In 193 nm water-immersion lithography, light reaches the photosensitive resist as plane waves. Let one wave run straight down and let a second, coherent with it, come from one edge of the lens aperture. Their fringes are not upright: they lean as they go down. How far does a bright fringe move sideways through a 100 nm film, and how much does the refractive index $n$ of the resist matter? The curves below come from plane-wave formulas for flat layers; for this estimate, ignore light reflected from below.

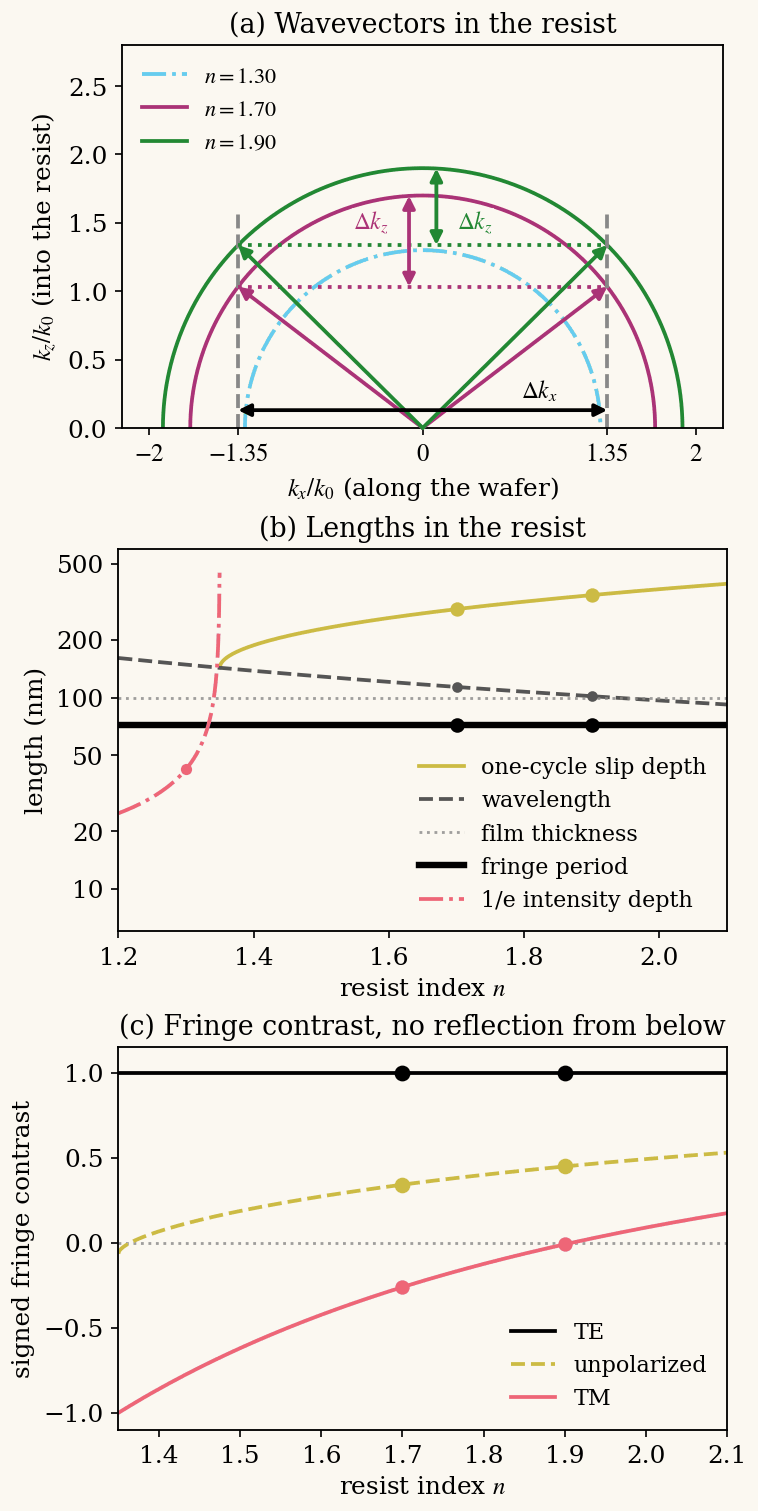

**Readings, panel (b), at $n=1.70$**

- The thick black line lies at $71\pm3$ nm. This is the fringe period for two opposite edge waves, whose sideways wavevectors differ by the full black arrow in panel (a). An axial wave and one edge wave differ by only half that arrow, so their period is twice as long: $p=142\pm6$ nm.
- The left yellow dot lies at $d=290\pm15$ nm. Over this depth the axial and edge waves slip by one full cycle.

**Estimate**

One cycle of slip moves the fringes sideways by one period. Through a film of thickness $t=100$ nm the shift is therefore

$$s=p\,\frac{t}{d}=142\times\frac{100}{290}\approx 49\ \text{nm}.$$

The relative reading errors are about 4% and 5%. Combined in quadrature they give 7%, so $s=49\pm3$ nm.

Panel (a) offers a check on a linear scale. The magenta vertical arrow is $0.67\pm0.03$ long, and the sideways difference is 1.35. Their ratio is the shift per unit depth, which gives $50\pm2$ nm through the film. It also gives the lean, $\arctan(0.67/1.35)\approx26^\circ$, half the angle between the two waves: the fringes run along the bisector.

**Scale**

- **Large:** the shift through the whole film. It is about a third of a period, enough to carry the bottom of a bright fringe well towards the dark position at the top.
- **Moderate:** the index. Repeat the estimate with the right yellow dot, at $n=1.90$, and the shift should come out about 7 nm smaller. The reading error on that difference is about 3 nm, so the gain is real but poorly measured by eye.
- **Negligible:** the shift through a very thin layer. The fringes lean at the same angle there, but they have little depth in which to move: since $s/p=t/d$, the shift stays below a tenth of a period for $t<29$ nm at $n=1.70$.
- **Zero:** the lean for two opposite edge waves, and with it the shift at any thickness. In panel (a) their arrow tips sit at the same height, so they don't slip at all.

If both edge waves join the axial one with equal strength, the two leans are mirror images. The pattern as a whole then stays upright, and the slip changes its shape with depth instead.